\section*{Monohydride and dihydride on Si(100): a six-atom ring}

\subsection*{Problem}

A Si(100) surface carries the $2\times1$ monohydride after dosing with atomic hydrogen at $650\,\mathrm{K}$. Mixed phases of the same surface contain two units:
\begin{itemize}
\item the monohydride dimer H--Si--Si--H, with two surface atoms and two hydrogen atoms;
\item the dihydride SiH$_2$, with one surface atom and two hydrogen atoms.
\end{itemize}
Consider a line of surface atoms along the dimer-bond direction. Each atom has two valences left over from its bonds to the crystal. A valence holds either a hydrogen atom or a dimer bond to a neighbour on the line, and an atom takes part in at most one dimer bond. No valence is empty. The coverage $\theta$ is the number of hydrogen atoms per surface atom.

\begin{enumerate}
\item[(a)] Find $\theta$ for $m$ dihydrides per monohydride dimer, and the fraction $f$ of hydrogen released when the phase decays completely to monohydride.
\item[(b)] Find the smallest closed ring that holds the ordered $3\times1$ phase and can decay completely. List all its states.
\item[(c)] Follow the decay of the $3\times1$ phase on this ring.
\item[(d)] Let the ring exchange H$_2$ with a reservoir at $650\,\mathrm{K}$. Find its mean coverage and compare it with (a).
\end{enumerate}

\subsection*{Solution (a): the general statement}

Let $N$ surface atoms form $D$ dimers and $S$ dihydrides. Counting silicon and hydrogen gives
\begin{equation}
N=2D+S,\qquad N_{\mathrm H}=2D+2S .
\end{equation}
With $m=S/D$, division yields
\begin{equation}
\theta(m)=\frac{N_{\mathrm H}}{N}=\frac{2+2m}{2+m}.
\end{equation}
An ordered phase with one dimer and $m$ dihydrides per cell has the period $(m+2)\times1$. Hence $\theta=1$ for $2\times1$ ($m=0$) and $\theta=4/3$ for $3\times1$ ($m=1$). As $m\to\infty$ the dimers vanish, the period of the dihydride is $1\times1$, and $\theta\to2$.

After complete decay every surface atom holds one hydrogen atom, so $N$ hydrogen atoms remain and $N_{\mathrm H}-N=S$ have left. Therefore
\begin{equation}
f(m)=\frac{S}{2D+2S}=\frac{m}{2+2m}=1-\frac1\theta .
\end{equation}
For $3\times1$ this is $f=1/4$.

\subsection*{Solution (b): the smallest ring and its states}

A ring of $3\times1$ cells has a number of atoms divisible by 3. Complete decay puts every atom into a dimer, so the number must also be even. The smallest such ring has $N=6$ atoms, that is, two cells.

The ring has six places for a dimer bond, and two neighbouring places cannot both be filled. One bond can be placed in 6 ways. Two bonds can be placed in $15-6=9$ ways, since 6 of the 15 pairs are neighbours. Three bonds must alternate, which gives 2 ways. With $S=6-2D$ and $N_{\mathrm H}=12-2D$ the complete list is
\begin{center}
\begin{tabular}{ccccccc}
$D$ & $S$ & $m$ & states & $N_{\mathrm H}$ & $\theta$ & $f$\\
\hline
3 & 0 & 0 & 2 & 6 & $1$ & $0$\\
2 & 2 & 1 & 9 & 8 & $4/3$ & $1/4$\\
1 & 4 & 4 & 6 & 10 & $5/3$ & $2/5$\\
0 & 6 & $\infty$ & 1 & 12 & $2$ & $1/2$
\end{tabular}
\end{center}
Each row reproduces $\theta(m)$ and $f(m)$ from (a), the last one as a limit.

Of the nine states with $D=2$, three have their bonds on opposite sides of the ring and are the ordered $3\times1$ phase. In the other six the two dihydrides are neighbours. All nine have $\theta=4/3$: the coverage depends on the ratio $m$ and not on the order of the units.

\subsection*{Solution (c): decay of the $3\times1$ phase}

Number the atoms 1 to 6 and write the hydrogen atoms on each as a list. Start with dimers (1,2) and (4,5) and dihydrides at 3 and 6. The dihydrides are not neighbours, so a dimer shifts first:
\begin{equation}
(1,1,2,1,1,2)\;\to\;(1,1,1,1,2,2)\;\to\;(1,1,1,1,1,1)+\mathrm{H_2}.
\end{equation}
In the first step the bond (4,5) becomes (3,4) and one hydrogen atom passes from atom 3 to atom 5. The total stays at 8. In the second step the dihydrides at 5 and 6 form a dimer and release one H$_2$. Two of eight hydrogen atoms have left, so $f=1/4$, as in (a).

\subsection*{Solution (d): mean coverage in equilibrium}

Pairing two dihydrides follows
\begin{equation}
2\,\mathrm{SiH_2}\;\to\;\mathrm{H{-}Si{-}Si{-}H}+\mathrm{H_2}.
\end{equation}
Let $w$ be the amount by which this step lowers the grand potential, with the released H$_2$ counted at the chemical potential of the reservoir. Take $w$ to be the same for every dimer, whatever its neighbours. A state with $D$ dimers then has the weight $z^D$ relative to the state without dimers, where $z=\mathrm e^{w/k_{\mathrm B}T}$. The table gives the partition function
\begin{equation}
Z=1+6z+9z^2+2z^3 .
\end{equation}
The mean number of dimers is
\begin{equation}
\langle D\rangle=z\,\frac{\mathrm d\ln Z}{\mathrm dz}=\frac{6z+18z^2+6z^3}{Z}.
\end{equation}
Since $\theta=(12-2D)/6$ in each state, the mean coverage is
\begin{equation}
\langle\theta\rangle=2-\frac{\langle D\rangle}{3}
=\frac{2+10z+12z^2+2z^3}{1+6z+9z^2+2z^3}.
\end{equation}
It tends to 2 for $z\to0$ and to 1 for $z\to\infty$.

For the comparison, define the mean composition as a ratio of mean numbers:
\begin{equation}
\bar m=\frac{\langle S\rangle}{\langle D\rangle}
=\frac{6-2\langle D\rangle}{\langle D\rangle}
=\frac{(1+z)(1+3z)}{z(1+3z+z^2)} .
\end{equation}
Inserting the second form into the general statement gives
\begin{equation}
\frac{2+2\bar m}{2+\bar m}
=\frac{12-2\langle D\rangle}{6}=\langle\theta\rangle .
\end{equation}
The formula from (a) thus holds for the fluctuating ring too, with $m$ replaced by $\bar m$.

\paragraph{Numbers.} With an assumed $w=0.3\,\mathrm{eV}$ at $650\,\mathrm{K}$,
\begin{equation}
z=212,\qquad \langle D\rangle=2.9791,\qquad \bar m=0.0141.
\end{equation}
The sum over states and the general formula give the same coverage:
\begin{equation}
\langle\theta\rangle=1.0070,\qquad
\frac{2+2\bar m}{2+\bar m}=1.0070.
\end{equation}
The ring is entirely monohydride with probability $2z^3/Z=0.979$. The mean coverage exceeds 1 by less than one per cent, and decay of the remaining dihydride would release $0.693$ per cent of the mean hydrogen content. These values belong to the model with the assumed $w$.

How does the mean coverage of the ring depend on the value assumed for $w$? The plot shows $\langle\theta\rangle$ against $w$ at a fixed temperature of $650\,\mathrm{K}$: the coverage falls smoothly from near 2 to near 1 and passes the $3\times1$ value $4/3$ without a plateau. The assumed $w=0.3\,\mathrm{eV}$ lies where the curve has already flattened close to 1.

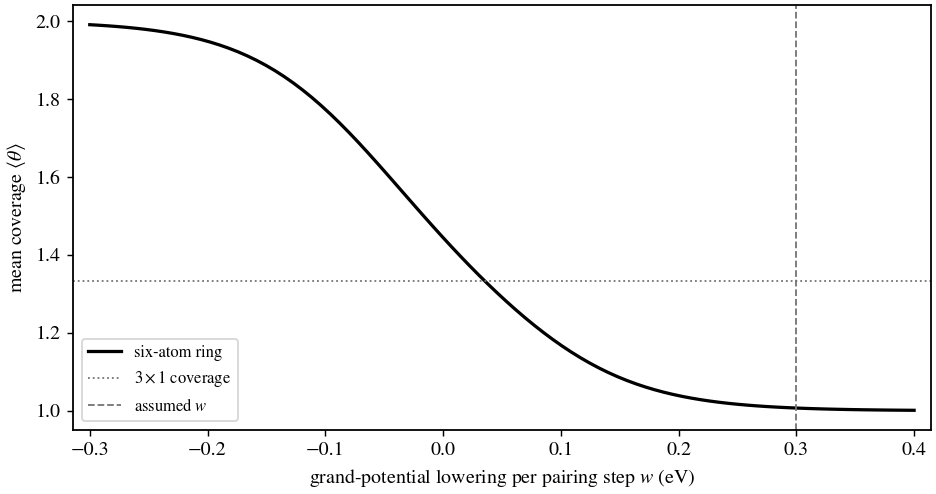

\paragraph{Result.}
\begin{equation}
\boxed{\;\theta=\frac{2+2m}{2+m},\qquad f=\frac{m}{2+2m}\;}
\end{equation}
The premises are that every surface valence is filled, that monohydride dimers and dihydrides are the two units present, and that complete decay leaves every surface atom in a monohydride dimer.